\section*{Gas temperature in a uniformly heated discharge with temperature-dependent thermal conductivity}

A global model of an electropositive discharge represents the neutral gas by a single density. At a fixed pressure, the ideal gas law ties this density to the gas temperature, so the model needs a temperature that follows from the heating power and the wall temperature. The derivation below gives the temperature profile between two parallel walls, its mid-plane value, and the mean gas density that the profile implies.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The gas fills a slab of width $L$ between plane walls at $x=-L/2$ and $x=+L/2$. All quantities depend on $x$ alone, and $x=0$ is the mid-plane.
\item The state is steady and the gas is at rest. Heat leaves the gas by conduction, which obeys Fourier's law.
\item The discharge delivers thermal energy to the neutral gas at the uniform rate $q>0$ per unit volume. This $q$ counts the power that heats the gas, and it excludes power carried away by radiation or by charged particles.
\item The thermal conductivity is a power law of the absolute temperature $T$,
\begin{equation}
\kappa(T)=\kappa_w\left(\frac{T}{T_w}\right)^{s},\qquad s>-1 ,
\label{eq:kappa}
\end{equation}
where $\kappa_w>0$ is the conductivity at the wall temperature $T_w$.
\item The gas next to each wall has the wall temperature, $T(\pm L/2)=T_w$.
\end{enumerate}

The heat flux $J$ is counted positive toward increasing $x$. If the conductivity is specified as $\kappa_r$ at another reference temperature $T_r$, the same power law gives $\kappa_w=\kappa_r(T_w/T_r)^s$, and this value enters all formulas below.

\subsection*{Step 1: the energy balance}

Consider a slice of gas between $x$ and $x+dx$, with unit area parallel to the walls. The discharge supplies the power $q\,dx$ to it. Conduction brings in $J(x)$ and takes out $J(x+dx)$. In the steady state the energy of the slice is constant, so
\begin{equation}
J(x+dx)-J(x)=q\,dx
\quad\Longrightarrow\quad
\frac{dJ}{dx}=q .
\label{eq:balance}
\end{equation}
Fourier's law states that
\begin{equation}
J=-\kappa(T)\,\frac{dT}{dx}.
\label{eq:fourier}
\end{equation}
Together these equations give
\begin{equation}
\frac{d}{dx}\left[\kappa(T)\frac{dT}{dx}\right]=-q .
\label{eq:ode}
\end{equation}
This equation is nonlinear in $T$ when $s\neq0$, because the coefficient $\kappa$ depends on the unknown temperature.

\subsection*{Step 2: a variable that makes the equation linear}

Define the heat-flux potential, also called the Kirchhoff transform of the temperature, by
\begin{equation}
\Theta(T)=\int_{T_w}^{T}\kappa(T')\,dT' .
\label{eq:theta}
\end{equation}
Its unit is that of conductivity times temperature, W/m. The chain rule gives
\begin{equation}
\frac{d\Theta}{dx}=\frac{d\Theta}{dT}\frac{dT}{dx}
=\kappa(T)\frac{dT}{dx}=-J .
\end{equation}
Equation (\ref{eq:ode}) therefore becomes
\begin{equation}
\frac{d^2\Theta}{dx^2}=-q ,
\label{eq:linear}
\end{equation}
which is linear and no longer contains the conductivity. The boundary conditions also take a simple form: since $T=T_w$ at both walls, the integration range in (\ref{eq:theta}) vanishes there, and
\begin{equation}
\Theta(-L/2)=\Theta(+L/2)=0 .
\label{eq:bc}
\end{equation}

\subsection*{Step 3: the solution for the potential}

Two integrations of (\ref{eq:linear}) give
\begin{equation}
\Theta(x)=-\frac{q x^2}{2}+C_1x+C_2 .
\end{equation}
Subtracting the two boundary conditions gives $C_1L=0$, so $C_1=0$. The symmetry of the profile is thus a result of the equal wall temperatures and the uniform heating. Either boundary condition then gives $C_2=qL^2/8$, and
\begin{equation}
\Theta(x)=\frac{q}{2}\left(\frac{L^2}{4}-x^2\right).
\label{eq:parabola}
\end{equation}
The potential is a parabola with its maximum at the mid-plane,
\begin{equation}
\Theta(0)=\frac{qL^2}{8}.
\label{eq:centre}
\end{equation}
Up to this point the power law has not been used. Equation (\ref{eq:centre}) holds for every positive, continuous $\kappa(T)$ for which the temperature solution exists.

\subsection*{Step 4: from the potential to the temperature}

Now insert the power law (\ref{eq:kappa}) into (\ref{eq:theta}). With $y=T'/T_w$ and $dT'=T_w\,dy$,
\begin{equation}
\Theta(T)=\kappa_wT_w\int_1^{T/T_w}y^s\,dy
=\frac{\kappa_wT_w}{s+1}\left[\left(\frac{T}{T_w}\right)^{s+1}-1\right].
\label{eq:thetapower}
\end{equation}
Because $\kappa>0$, the function $\Theta(T)$ increases strictly with $T$. Because $s+1>0$, it grows without bound as $T\to\infty$. Each value $\Theta\ge0$ therefore belongs to one temperature $T\ge T_w$. Equating (\ref{eq:thetapower}) to (\ref{eq:parabola}) and solving for $T$ gives the profile
\begin{equation}
T(x)=T_w\left[1+\frac{(s+1)q}{2\kappa_wT_w}
\left(\frac{L^2}{4}-x^2\right)\right]^{1/(s+1)} .
\label{eq:profile}
\end{equation}
At $x=0$ this becomes
\begin{equation}
\boxed{\;
T_0=T_w\left[1+\frac{(s+1)qL^2}{8\kappa_wT_w}\right]^{1/(s+1)}
\;}
\label{eq:main}
\end{equation}
This is the highest temperature in the slab, since $\Theta$ has its maximum at $x=0$ and $T$ increases with $\Theta$.

\subsection*{Step 5: check by substitution}

Raise (\ref{eq:profile}) to the power $s+1$ and differentiate with respect to $x$:
\begin{equation}
(s+1)\left(\frac{T}{T_w}\right)^s\frac{1}{T_w}\frac{dT}{dx}
=-\frac{(s+1)qx}{\kappa_wT_w}.
\end{equation}
Multiplication by $\kappa_wT_w/(s+1)$ gives
\begin{equation}
\kappa(T)\frac{dT}{dx}=-qx,
\qquad\text{so}\qquad J(x)=qx .
\label{eq:flux}
\end{equation}
A further derivative reproduces (\ref{eq:ode}). At the walls the outward flux is $qL/2$ on each side. The two walls together receive $qL$ per unit area, which equals the power supplied to the gas column between them. The wall heat load is therefore independent of the conductivity, while the temperature needed to drive that load depends on it.

\subsection*{Step 6: dimensionless form and limiting cases}

The result contains one dimensionless heating parameter,
\begin{equation}
\beta=\frac{qL^2}{8\kappa_wT_w},
\qquad
\frac{T_0}{T_w}=\left[1+(s+1)\beta\right]^{1/(s+1)} .
\label{eq:beta}
\end{equation}
For constant conductivity, $s=0$, this reduces to $T_0=T_w(1+\beta)$. The parameter $\beta$ is thus the relative temperature rise that would follow if the gas kept its wall conductivity everywhere.

For weak heating, expansion in powers of $\beta$ gives
\begin{equation}
\frac{T_0}{T_w}=1+\beta-\frac{s}{2}\beta^2+O(\beta^3).
\label{eq:small}
\end{equation}
The exponent $s$ first appears in second order, because the conductivity must change before it can alter the temperature rise. For strong heating, $\beta\to\infty$, the unit term in the bracket of (\ref{eq:beta}) drops out and $T_0/T_w$ approaches $[(s+1)\beta]^{1/(s+1)}$ in ratio.

To compare different exponents at the same $\beta$, set $a=s+1$ and differentiate the logarithm of the temperature ratio:
\begin{equation}
\frac{\partial}{\partial a}\left[\frac{\ln(1+a\beta)}{a}\right]
=\frac{1}{a^2}\left[\frac{a\beta}{1+a\beta}-\ln(1+a\beta)\right].
\label{eq:mono}
\end{equation}
With $z=a\beta$, the function $\ln(1+z)-z/(1+z)$ is zero at $z=0$ and has the derivative $z/(1+z)^2$, which is positive for $z>0$. The right side of (\ref{eq:mono}) is therefore negative. At equal $\kappa_w$, $T_w$, $q$ and $L$, a larger $s$ gives a lower mid-plane temperature. In particular, for $s>0$ the constant-conductivity formula overestimates $T_0$.

The same fact can be expressed through a mean conductivity. Let
\begin{equation}
\bar\kappa=\frac{1}{T_0-T_w}\int_{T_w}^{T_0}\kappa(T)\,dT .
\end{equation}
Equation (\ref{eq:centre}) then reads
\begin{equation}
T_0-T_w=\frac{qL^2}{8\bar\kappa}.
\label{eq:kbar}
\end{equation}
The constant-conductivity formula thus gives the right mid-plane temperature if its conductivity is the average over temperature between $T_w$ and $T_0$.

\subsection*{Step 7: response to power, width and wall temperature}

At fixed $L$, $\kappa_w$, $T_w$ and $s$, the parameter $\beta$ is proportional to $q$. The logarithmic sensitivity is therefore
\begin{equation}
S=\frac{\partial\ln T_0}{\partial\ln q}
=\frac{\beta}{1+(s+1)\beta}<\frac{1}{s+1}.
\label{eq:sens}
\end{equation}
A small relative change of $q$ produces $S$ times that relative change in $T_0$. Since $\beta\propto L^2/\kappa_w$, the corresponding sensitivities are $2S$ for the width at fixed $q$ and $-S$ for the wall conductivity.

A change of wall temperature needs separate treatment, because $\kappa_w$ changes with $T_w$ for a given gas. Write $\kappa=CT^s$ with $C=\kappa_w/T_w^s$ fixed. Equation (\ref{eq:main}) becomes
\begin{equation}
T_0^{\,s+1}=T_w^{\,s+1}+\frac{(s+1)qL^2}{8C}.
\end{equation}
Differentiation at fixed $q$, $L$ and $C$ gives
\begin{equation}
\frac{\partial T_0}{\partial T_w}=\left(\frac{T_w}{T_0}\right)^s .
\label{eq:wall}
\end{equation}
For $s>0$ this derivative is less than 1. Cooling the walls then lowers the mid-plane temperature by less than the change at the walls, because the cooler gas conducts heat less well.

\subsection*{Step 8: the gas density for a global model}

Add two premises: the pressure $p$ is uniform, and the neutral gas is ideal. Then $n(x)=p/[k_BT(x)]$, where $n$ is the gas number density and $k_B$ is the Boltzmann constant. A single density that preserves the number of gas atoms between the walls is the mean
\begin{equation}
\langle n\rangle=\frac1L\int_{-L/2}^{L/2}\frac{p}{k_BT(x)}\,dx
\equiv\frac{p}{k_BT_{\rm eff}} .
\end{equation}
The effective temperature $T_{\rm eff}$ is the harmonic mean of the profile. With $u=2x/L$, equation (\ref{eq:profile}) becomes
\begin{equation}
\frac{T}{T_w}=\left[1+(s+1)\beta(1-u^2)\right]^{1/(s+1)} .
\label{eq:scaled}
\end{equation}
The integrand is even in $u$, so
\begin{equation}
\frac{T_w}{T_{\rm eff}}
=\int_0^1\left[1+(s+1)\beta(1-u^2)\right]^{-1/(s+1)}du .
\label{eq:teff}
\end{equation}
Since $T_w<T(x)\le T_0$ inside the slab, with equality at the mid-plane alone, it follows that $T_w<T_{\rm eff}<T_0$. To first order in $\beta$, the integral equals $1-\beta\int_0^1(1-u^2)\,du=1-2\beta/3$. Hence $T_{\rm eff}=T_w(1+2\beta/3)$ to this order, and the effective temperature rise is two thirds of the mid-plane rise.

\subsection*{Numerical illustration: an inductive reactor fed with argon}

Take a reactor with argon as process gas, a gap $L=$ 10 cm and gas heating $q=$ 5 kW/m$^3$. The model assumes a wall temperature $T_w=$ 300 K, a wall conductivity $\kappa_w=$ 0.018 W/(m\,K) and an exponent $s=$ 0.7. The temperatures below are results of this model with its assumed parameters.

The heating parameter from (\ref{eq:beta}) is
\begin{equation}
\beta=\frac{qL^2}{8\kappa_wT_w}=\text{1.16} .
\end{equation}
The bracket in (\ref{eq:main}) is $1+(s+1)\beta=$ 2.97, and its power $1/(s+1)$ is 1.90. The mid-plane temperature is therefore
\begin{equation}
T_0=\text{569}\ \text{K}.
\end{equation}
With the conductivity held at $\kappa_w$, the mid-plane temperature would be 647 K. Equation (\ref{eq:scaled}) gives the following profiles for the two cases.

\begin{center}
\begin{tabular}{ccc}
\hline
$2|x|/L$ & $T$ (K), power-law $\kappa$ & $T$ (K), constant $\kappa=\kappa_w$\\
\hline
0 & 569 & 647\\
1/4 & 555 & 626\\
1/2 & 511 & 560\\
3/4 & 432 & 452\\
1 & 300 & 300\\
\hline
\end{tabular}
\end{center}

Each wall receives the flux $qL/2=$ 250 W/m$^2$ in both cases. The mean conductivity in (\ref{eq:kbar}) is $\bar\kappa=$ 0.0232 W/(m\,K), which exceeds $\kappa_w$ and accounts for the lower mid-plane temperature of the power-law case.

The sensitivity (\ref{eq:sens}) is $S=$ 0.390, so to first order a rise of $q$ by 1\% raises $T_0$ by 0.390\%. By (\ref{eq:wall}), a wall that is 1 K cooler lowers $T_0$ by 0.639 K to first order.

Numerical integration of (\ref{eq:teff}) gives $T_{\rm eff}=$ 472 K. At fixed pressure, the mean gas density is thus 0.635 times the density of gas at the wall temperature, and the mid-plane density is 0.527 times that density. The first of these factors sets the single neutral density of the global model.

The gas temperature is plotted against the heating rate $q$ at fixed $L=$ 10 cm, $T_w=$ 300 K, $\kappa_w=$ 0.018 W/(m\,K) and $s=$ 0.7. All three curves start at the wall temperature, and the mid-plane temperature $T_0$ falls increasingly below the straight line for constant conductivity as $q$ grows. The effective temperature $T_{\rm eff}$, which sets the mean density, stays below $T_0$ at every $q>0$.

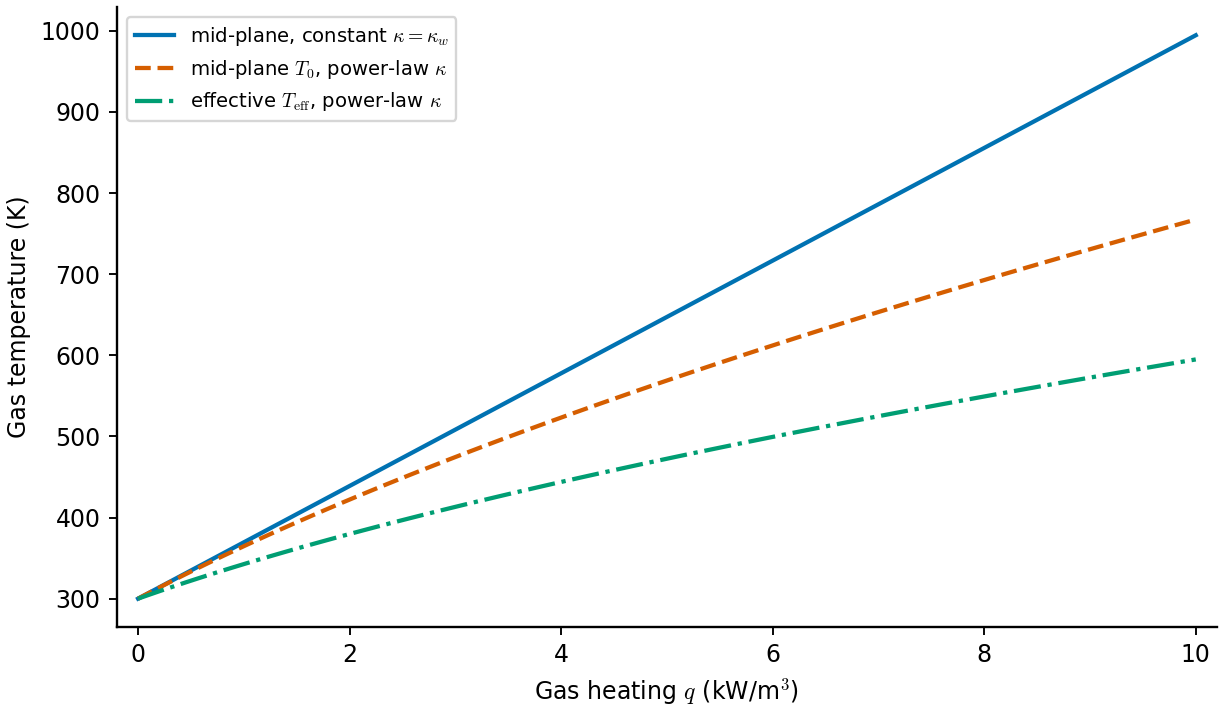

